# Hydrogen left on bridging hydroxyl rows of rutile TiO2(110)

A water pulse has left a model rutile (110) film surface with one OH at every bridging site. The rows are long. During an anneal at constant temperature, each neighbouring OH pair reacts with the same rate constant $k$:

$$2\,\mathrm{OH}\rightarrow \mathrm{H_2O}+\mathrm{O}+\text{vacancy}.$$

Water leaves for good, protons do not hop, and neither site regains hydrogen. A constant areal density $B$ of hydrogen lies below the rows and takes no part. The task is to infer $k$ and $B$ from total hydrogen densities.

## The data

These readings are made up for the exercise and rounded as data are. Each density $N_i$ counts H atoms per area and has an independent standard error $\sigma$ of 0.02 nm⁻².

| Reading | Anneal time (s) | H density (nm⁻²) |
|---|---:|---:|
| 1 | 150 | 2.42 |
| 2 | 360 | 1.45 |
| 3 | 3000 | 1.01 |

Readings 1 and 3 will fix the parameters; reading 2 will test them.

The (110) surface cell has sides $c$ and $\sqrt2\,a$ and holds one bridging site, so the site density is

$$N_s=\frac{1}{\sqrt2\,ac}.$$

With the compiled values $a$ = 4.59308 Å and $c$ = 2.95889 Å at 295 K (Burdett 1987), $N_s$ is 5.20 nm⁻². All densities refer to this cell area, and the lattice constants are treated as fixed.

## Step 1: Find the floor

**Predict:** can the rows lose all their hydrogen?

Let $P_n(t)$ be the probability that $n$ given consecutive sites all still carry OH. Such a run is broken by any of its $n-1$ inner pairs, or by a pair that straddles either end. A straddling pair needs one more OH outside the run. Hence

$$\frac{dP_n}{dt}=-(n-1)kP_n-2kP_{n+1},\qquad P_n(0)=1.$$

Try $P_n=e^{-(n-1)kt}P_1$. Every equation then reduces to

$$\frac{dP_1}{dt}=-2ke^{-kt}P_1.$$

Integration from $P_1(0)=1$ gives the occupied fraction

$$\theta(t)=P_1(t)=\exp\!\left[-2\left(1-e^{-kt}\right)\right].$$

As $t\to\infty$, $\theta\to e^{-2}$, or 13.5 percent. Since $P_2=e^{-kt}P_1\to0$, the OH groups that remain have no OH neighbour. The answer is no: isolated groups have no partner with which to form water.

## Step 2: Separate floor from background

**Predict:** is the last reading equal to $B$?

The total density is $N(t)=B+N_s\theta(t)$. Treat reading 3 as the plateau, an assumption to be checked once $k$ is known. Then

$$B=N_3-N_se^{-2}.$$

This gives $B$ = 0.306 nm⁻². The isolated OH groups account for 69.7 percent of the last reading, so equating that reading with $B$ would count them as buried hydrogen.

## Step 3: Infer the rate constant

**Predict:** which combination of readings removes $B$?

The difference $N_1-N_3$ does. It gives the occupied fraction at $t_1$:

$$\theta_1=e^{-2}+\frac{N_1-N_3}{N_s}.$$

Define $u_1=e^{-kt_1}$. Taking the logarithm of $\theta(t_1)$ yields

$$u_1=1+\tfrac12\ln\theta_1,\qquad k=-\frac{\ln u_1}{t_1}.$$

The values are $\theta_1$ = 0.406 and $k$ = 0.00399 s⁻¹.

Now check the plateau. With this $k$, the row hydrogen at $t_3$ exceeds its floor by less than one hundredth of $\sigma$.

The plot below shows the total density $N(t)$ for $k$ = 0.00399 s⁻¹ and $B$ = 0.306 nm⁻², with the three readings. The curve levels off above the line at $B$, and the remaining gap is the hydrogen of the isolated OH groups. Reading 2 played no part in fixing the curve and is marked separately for the test in Step 5.

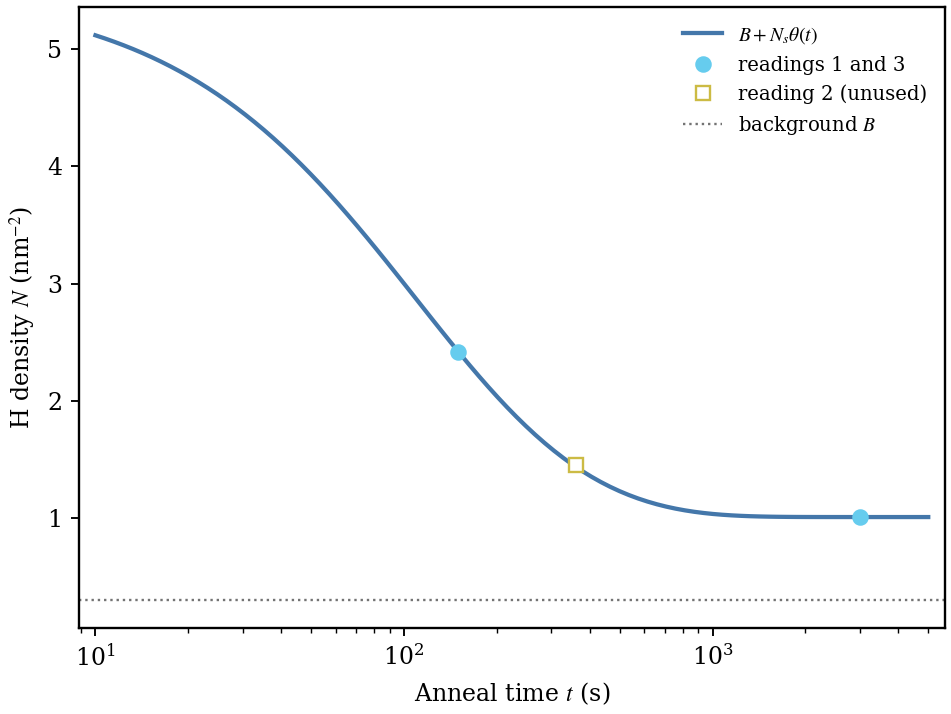

## Step 4: Carry the errors through

**Predict:** does an overestimate of $N_3$ raise or lower $k$?

For small reading errors $\delta_i$, differentiate the two inversion formulas:

$$\delta B=\delta_3,\qquad
\delta k=\frac{\delta_3-\delta_1}{2N_st_1u_1\theta_1}.$$

An overestimate of $N_3$ raises both $k$ and $B$. Independence of the readings gives

$$\sigma_B=\sigma,\qquad
\sigma_k=\frac{\sigma}{\sqrt2\,N_st_1u_1\theta_1}.$$

Thus $\sigma_B$ = 0.02 nm⁻² and $\sigma_k$ = 8.1 × 10⁻⁵ s⁻¹. The shared error $\delta_3$ gives $B$ and $k$ a correlation coefficient of $1/\sqrt2$.

## Step 5: Test the unused reading

**Predict:** should the mismatch at $t_2$ be judged against $\sigma$ alone?

The prediction $B+N_s\theta(t_2)$ is 1.44 nm⁻². It inherits errors from readings 1 and 3. With $u_2=e^{-kt_2}$ and $\theta_2=\theta(t_2)$, define

$$g=\frac{t_2u_2\theta_2}{t_1u_1\theta_1}.$$

The residual $r=N_2-B-N_s\theta_2$ then has the error

$$\delta r=\delta_2-g\,\delta_1-(1-g)\,\delta_3,$$

and independence of the three readings gives

$$\sigma_r=\sigma\sqrt{1+g^2+(1-g)^2}.$$

Here $r$ = 0.011 nm⁻² and $\sigma_r$ = 0.025 nm⁻². The mismatch is smaller than its standard error, so reading 2 is consistent with the inferred pair:

- $k$ = 0.00399 ± 8.1 × 10⁻⁵ s⁻¹
- $B$ = 0.306 ± 0.02 nm⁻²